\section*{Ligand reaction orders and the discharging complex}

\textbf{Conventions.} A metal ion M$^{n+}$ forms mononuclear complexes ML$_j$, $j=0,\dots,N$, with a ligand L; charges are omitted in general formulas. Concentrations are divided by $c^\circ=1$ mol/L: $m$ for the free ion, $\ell$ for the free ligand, $c_j$ for ML$_j$, $c_T$ for total dissolved metal. Complexation is at equilibrium,
\begin{equation}
c_j=\beta_j\,m\,\ell^{\,j},\qquad \beta_0=1,
\label{eq:beta}
\end{equation}
with activity coefficients held constant and absorbed in $\beta_j$. Concentrations at the electrode equal those in the bulk.

Write $f=F/RT$. The potential $E$ is measured against a reference that does not depend on $\ell$, and $\eta=E-E_{\rm eq}$. One complex discharges, ML$_q+n\,e^-\to$ M $+\,q$L, with cathodic partial current density
\begin{equation}
i_c=A\,c_q\,e^{-\alpha_c fE}.
\label{eq:ic}
\end{equation}
$A$ and $\alpha_c$ do not depend on $\ell$ or $E$. The exponent holds no separate factor $n$, so $\alpha_c=-f^{-1}\,\partial\ln i_c/\partial E$. The rate-determining step occurs once per deposited atom, so the anodic partial current density is $i_a=i_c\,e^{nf\eta}$. The deposit is pure metal of unit activity.

\subsection*{Problem 1. Free metal ion at fixed total metal}
Find $d\ln m/d\ln\ell$ at fixed $c_T$, and its value when ML$_p$ dominates.

\textbf{Solution.} Summing \eqref{eq:beta} over all complexes gives
\begin{equation}
m=\frac{c_T}{\sum_j\beta_j\ell^{\,j}} .
\end{equation}
Take the logarithm and differentiate:
\begin{equation}
\frac{d\ln m}{d\ln\ell}=-\nu,\qquad
\nu=\frac{\sum_j j\,\beta_j\ell^{\,j}}{\sum_j\beta_j\ell^{\,j}}=\sum_j j\,x_j,\qquad x_j=\frac{c_j}{c_T}.
\label{eq:nu}
\end{equation}
Thus $\nu$ is the mean number of ligands per metal ion. Since $\sum_j x_j=1$,
\begin{equation}
\nu-p=\sum_{j\neq p}(j-p)\,x_j,\qquad |\nu-p|\le N(1-x_p).
\end{equation}
Dominance of ML$_p$ means $x_p\to1$, hence $\nu\to p$.

\subsection*{Problem 2. Order at constant potential}
Find the ligand order of $i_c$ at constant $E$ and fixed $c_T$.

\textbf{Solution.} At constant $E$, $i_c$ varies with $\ell$ through $c_q=\beta_q m\ell^{\,q}$. With \eqref{eq:nu},
\begin{equation}
\left(\frac{\partial\ln i_c}{\partial\ln\ell}\right)_{E,c_T}=q-\nu\;\longrightarrow\;q-p .
\label{eq:orderE}
\end{equation}
The arrow denotes $x_p\to1$. If $q<p$, added ligand shifts metal from ML$_q$ to ML$_p$ and lowers the current. If $q=p$, the order is zero.

\subsection*{Problem 3. Order of the exchange current}
Find $d\ln i_0/d\ln\ell$ at fixed $c_T$.

\textbf{Solution.} The Nernst equation for M$^{n+}+n\,e^-\rightleftharpoons$ M reads
\begin{equation}
E_{\rm eq}=E^\circ+\frac{1}{nf}\ln m,\qquad
\frac{dE_{\rm eq}}{d\ln\ell}=-\frac{\nu}{nf}.
\label{eq:nernst}
\end{equation}
The exchange current density is $i_c$ at $E=E_{\rm eq}$:
\begin{equation}
\ln i_0=\ln A+\ln c_q-\alpha_c fE_{\rm eq}.
\end{equation}
The second term contributes $q-\nu$, the third $+\alpha_c\nu/n$. Therefore
\begin{equation}
\frac{d\ln i_0}{d\ln\ell}=q-\nu+\frac{\alpha_c\nu}{n}\;\longrightarrow\;q-p+\frac{\alpha_c\,p}{n}.
\label{eq:orderi0}
\end{equation}
The last term arises because ligand moves $E_{\rm eq}$ to more negative values, where \eqref{eq:ic} gives a larger rate constant. In the dominance limit $i_0$ rises with $\ell$ if $\alpha_c>n(p-q)/p$, even when the current at constant $E$ falls.

\subsection*{Problem 4. Net current}
A measurement yields the net cathodic current density $|i|=i_c-i_a$ with $\eta<0$. Find its ligand order (a) at constant $E$, (b) at constant $\eta$.

\textbf{Solution.} (a) Put $r=e^{nf\eta}$, so that $|i|=i_c(1-r)$. At constant $E$, \eqref{eq:nernst} gives $d\eta/d\ln\ell=\nu/(nf)$, hence $dr/d\ln\ell=\nu r$ and
\begin{equation}
\left(\frac{\partial\ln|i|}{\partial\ln\ell}\right)_{E,c_T}=q-\nu-\frac{\nu\,r}{1-r}.
\label{eq:net}
\end{equation}
For $-nf\eta\to\infty$ the last term vanishes and \eqref{eq:orderE} applies to $|i|$.

(b) Insert $E=E_{\rm eq}+\eta$ in \eqref{eq:ic}:
\begin{equation}
|i|=i_0\left[e^{-\alpha_c f\eta}-e^{(n-\alpha_c)f\eta}\right].
\end{equation}
The bracket is fixed at constant $\eta$, so $|i|$ has the order \eqref{eq:orderi0} of $i_0$. The variable held constant decides which order is obtained.

\subsection*{Problem 5. Total ligand instead of free ligand}
Let ML$_p$ dominate, and let free ligand and metal complexes hold all the ligand. Find the order of $i_c$ in total ligand $\ell_T$ at constant $E$ and $c_T$.

\textbf{Solution.} The ligand balance is $\ell_T=\ell+p\,c_T$. At fixed $c_T$, $d\ell_T=d\ell$, so
\begin{equation}
\frac{d\ln\ell}{d\ln\ell_T}=\frac{\ell_T}{\ell}=1+\frac{p\,c_T}{\ell},
\qquad
\left(\frac{\partial\ln i_c}{\partial\ln\ell_T}\right)_{E,c_T}=(q-p)\left(1+\frac{p\,c_T}{\ell}\right).
\label{eq:total}
\end{equation}
The two orders coincide in the limit $\ell\gg p\,c_T$. 

\subsection*{Problem 6. Silver cyanide: predicted orders}
In a model silver bath Ag(CN)$_3^{2-}$ dominates and Ag(CN)$_2^-$ discharges:
\begin{equation}
\mathrm{Ag(CN)_3^{2-}\rightleftharpoons Ag(CN)_2^-+CN^-},\qquad
\mathrm{Ag(CN)_2^-}+e^-\to\mathrm{Ag}+2\,\mathrm{CN^-}.
\end{equation}
Give the limiting orders, then those at $\ell=1$. Take an assumed transfer coefficient $\alpha_c=0.5$ and an assumed constant $K_3=\beta_3/\beta_2=10$. These two complexes hold all the silver in the balance.

\textbf{Solution.} Here $n=1$, $p=3$, $q=2$. Equations \eqref{eq:orderE} and \eqref{eq:orderi0} give
\begin{equation}
\left(\frac{\partial\ln i_c}{\partial\ln\ell}\right)_{E,c_T}=-1,\qquad
\frac{d\ln i_0}{d\ln\ell}=-1+3\alpha_c .
\end{equation}
For comparison, the limiting orders for three candidate complexes at the assumed $\alpha_c$ are:

\begin{center}
\begin{tabular}{lccc}
discharging complex & $q$ & order of $i_c$, constant $E$ & order of $i_0$\\ \hline
AgCN & 1 & $-2$ & $-0.5$\\
Ag(CN)$_2^-$ & 2 & $-1$ & $0.5$\\
Ag(CN)$_3^{2-}$ & 3 & $0$ & $1.5$
\end{tabular}
\end{center}

The order of $i_0$ identifies $q$ if $\alpha_c$ is known. Without it the assignment is ambiguous: an order of $1/2$ follows from $q=2$, $\alpha_c=1/2$ and equally from $q=1$, $\alpha_c=5/6$.

At finite $\ell$ the two-complex balance gives
\begin{equation}
x_3=\frac{K_3\ell}{1+K_3\ell},\qquad \nu=2+x_3 .
\label{eq:x3}
\end{equation}
At $\ell=1$, $x_3=0.909$ and $\nu=2.91$. The order of $i_c$ at constant $E$ is $2-\nu=-0.909$, and that of $i_0$ is $2-\nu+\alpha_c\nu=0.545$.

Free cyanide $\ell$ is varied in the figure, which shows both orders from the two-complex balance at fixed $c_T$, with $K_3=10$ and $\alpha_c=0.5$. As $\ell$ increases, both orders fall towards their dominance limits, $-1$ for $i_c$ at constant $E$ and $0.5$ for $i_0$. Over the whole range shown, the order of $i_c$ is negative and that of $i_0$ positive.

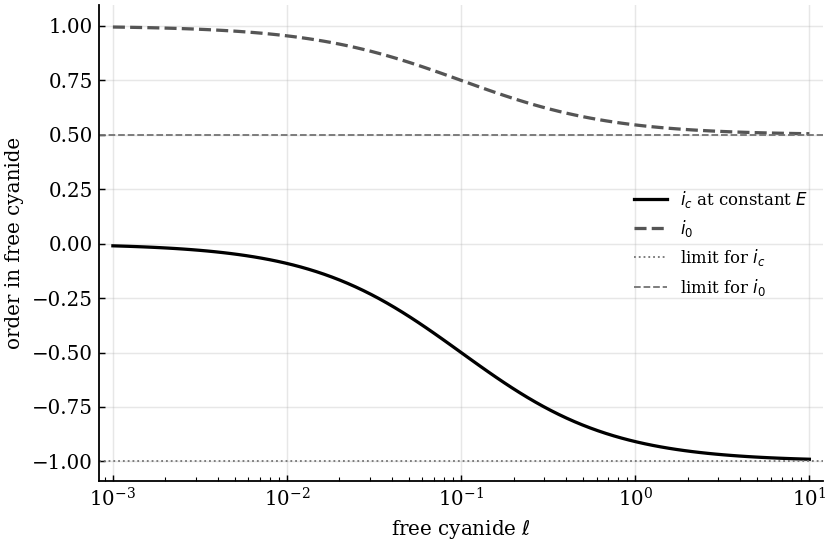

Two further effects can be put in numbers in the dominance limit.
\begin{itemize}
\item Back reaction: at 298 K and $\eta=-60$ mV, \eqref{eq:net} gives a net order of $-1.32$ at constant $E$ instead of $-1$.
\item Total cyanide: for $c_T=0.2$ and $\ell=1$, \eqref{eq:total} gives an order of $-1.60$ in total cyanide instead of $-1$.
\end{itemize}

\subsection*{Problem 7. Silver cyanide: identification from readings}
Two baths have equal total silver and free cyanide $\ell_1=1$ and $\ell_2=2$. The following readings at 298 K are invented for the exercise; all potentials refer to one reference electrode.

\begin{center}
\begin{tabular}{lccc}
reading & $E_{\rm eq}$ (mV) & $E$ (mV) & $|i|$ (mA/cm$^2$)\\ \hline
a: bath 1 & $-500$ & $-700$ & 2.00\\
b: bath 2 & $-552$ & $-700$ & 1.05\\
c: bath 1 & $-500$ & $-750$ & 5.29
\end{tabular}
\end{center}

Find the mean ligand number, $q$, $\alpha_c$ and the order of $i_0$.

\textbf{Solution.} \emph{Mean ligand number.} Integrate \eqref{eq:nernst} from bath 1 to bath 2 with $n=1$:
\begin{equation}
\bar\nu=-\frac{f\,(E_{\rm eq,2}-E_{\rm eq,1})}{\ln(\ell_2/\ell_1)}=2.92.
\end{equation}
This is the average of $\nu$ over $\ln\ell$. If the silver is divided between Ag(CN)$_2^-$ and Ag(CN)$_3^{2-}$, the average fraction of the latter is $\bar\nu-2=0.921$. For the assumed $K_3$ of Problem 6, integration of \eqref{eq:x3} predicts
\begin{equation}
\bar\nu=2+\frac{\ln\left[(1+K_3\ell_2)/(1+K_3\ell_1)\right]}{\ln(\ell_2/\ell_1)}=2.93.
\end{equation}

\emph{Partial currents.} From Problem 4, $i_c=|i|/(1-e^{f\eta})$. This yields 2.001, 1.053 and 5.290 mA/cm$^2$ for a, b and c.

\emph{Order at constant $E$.} Readings a and b share one potential:
\begin{equation}
w=\frac{\ln(i_{c,b}/i_{c,a})}{\ln(\ell_2/\ell_1)}=-0.926.
\end{equation}

\emph{Discharging complex.} Integration of \eqref{eq:orderE} over $\ln\ell$ gives $w=q-\bar\nu$, so
\begin{equation}
q=w+\bar\nu=2.00.
\end{equation}
The nearest integer is 2: Ag(CN)$_2^-$ discharges. This step uses the measured $\bar\nu$ and needs neither $x_3\to1$ nor a value of $K_3$. A change of $q$ by one would require the ratio $i_{c,b}/i_{c,a}$ to change by the factor $\ell_2/\ell_1=2$, or the shift of $E_{\rm eq}$ to change by $f^{-1}\ln(\ell_2/\ell_1)=17.8$ mV.

\emph{Transfer coefficient.} Readings a and c share one bath:
\begin{equation}
\alpha_c=\frac{\ln(i_{c,c}/i_{c,a})}{f\,(E_a-E_c)}=0.499.
\end{equation}

\emph{Exchange current.} Integration of \eqref{eq:orderi0} gives the average order
\begin{equation}
\frac{\ln(i_{0,2}/i_{0,1})}{\ln(\ell_2/\ell_1)}=w+\alpha_c\bar\nu=0.533.
\end{equation}
Added cyanide lowers the current at constant potential and raises the exchange current. Both signs follow from one mechanism, with Ag(CN)$_3^{2-}$ as the dominant complex and Ag(CN)$_2^-$ as the discharging one.